**Gate admittance at zero drain bias: a channel with one unknown**

Source and drain of a transistor are grounded, and a small signal V e^(jωt) is applied to the gate. The channel is uniform, with end-to-end resistance R and total gate-to-channel capacitance C. The contacts are ideal, and all other capacitances are left out.

**Current balance**

Let s = x/L run from 0 at the source to 1 at the drain, and let v(s) be the channel potential. With p = jωRC, current balance gives

v″ = −p (V − v), v(0) = v(1) = 0.

The gate current is jωC times the mean of V − v.

**The one-mode model**

Keep a single shape that vanishes at both contacts and has mean 1:

v(s) = a f(s), f(s) = 6s(1 − s).

The unknown a is then the mean channel potential. Multiply the balance by f and integrate over s, using parts on the left. With ∫f′² ds = 12 and ∫f² ds = 6/5,

12a = p (V − 6a/5), so a/V = (p/12)/(1 + p/10).

The gate admittance Y₁ = jωC (1 − a/V) is

**Y₁ = jωC (1 + p/60)/(1 + p/10).**

This is a three-element circuit: C/6 in parallel with a branch made of 5C/6 in series with 3R/25.

**Where R/12 comes from**

For small ωRC,

Y₁/(jωC) = 1 − p/12 + p²/120 − …

A capacitor C in series with a resistor r gives 1/(1 + jωrC) = 1 − jωrC + … Matching the first-order terms gives r = R/12.

The one-mode model gives this value exactly because its shape is the right one at first order. Setting v = 0 on the right of the balance gives v″ = −pV, hence v = pV s(1 − s)/2, whose mean is pV/12.

**Comparison with the full line**

Let z = √p/2. The full balance is solved by

v = V [1 − cosh(z(2s − 1))/cosh z].

Averaging V − v gives

**Y_g = jωC tanh(z)/z = jωC (1 − p/12 + p²/120 − …).**

The bracket agrees with that of the one-mode model through p² and first differs at p³. For C in series with R/12 the second-order term is p²/144, so that circuit agrees through p alone.

**Numbers at 1 MHz**

Take a model silicon test transistor with channel length 100 µm, assumed width 100 µm, assumed channel sheet resistance 20 kΩ per square and assumed gate capacitance 0.3 µF/cm². Then R = 20 kΩ, C = 30 pF and ωRC = 3.77.

Write each admittance as Y = G + jωC_p, the parallel form:

| Model | C_p (pF) | G (µS) |
|---|---|---|
| Full line | 26.90 | 51.79 |
| One mode | 26.89 | 51.85 |
| C in series with R/12 | 27.31 | 53.90 |

The series resistor in the last row is R/12 = 1.67 kΩ. Relative to the magnitude of the full-line admittance, the complex error is 0.050% for the one-mode model and 1.9% for the series circuit. Here ωRC exceeds 1, and the parallel capacitance C_p lies below C in all three rows. Reading C_p as the gate capacitance would therefore underestimate C in this model.

The one-mode C_p follows the full line through most of its fall, then levels off near C/6, while the full line keeps falling and the series circuit drops towards zero. The curves show C_p against frequency for the three models, with R = 20 kΩ and C = 30 pF held fixed.

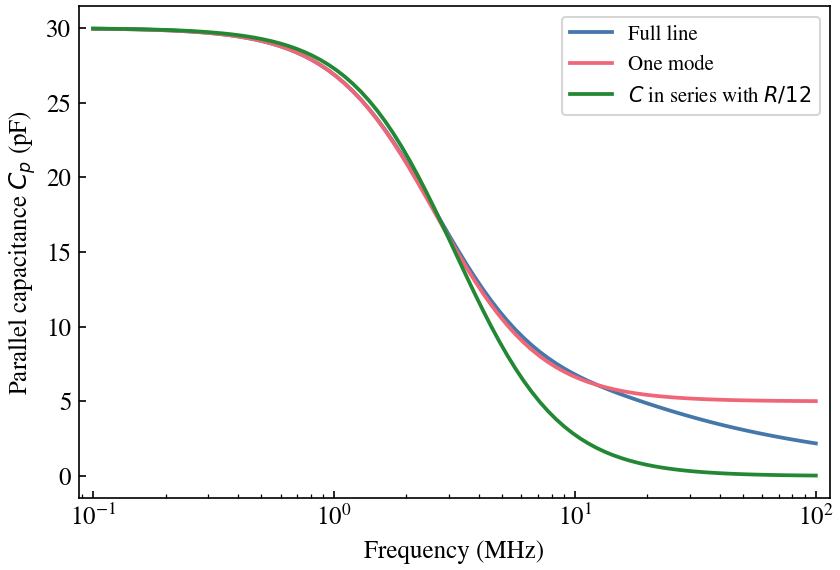

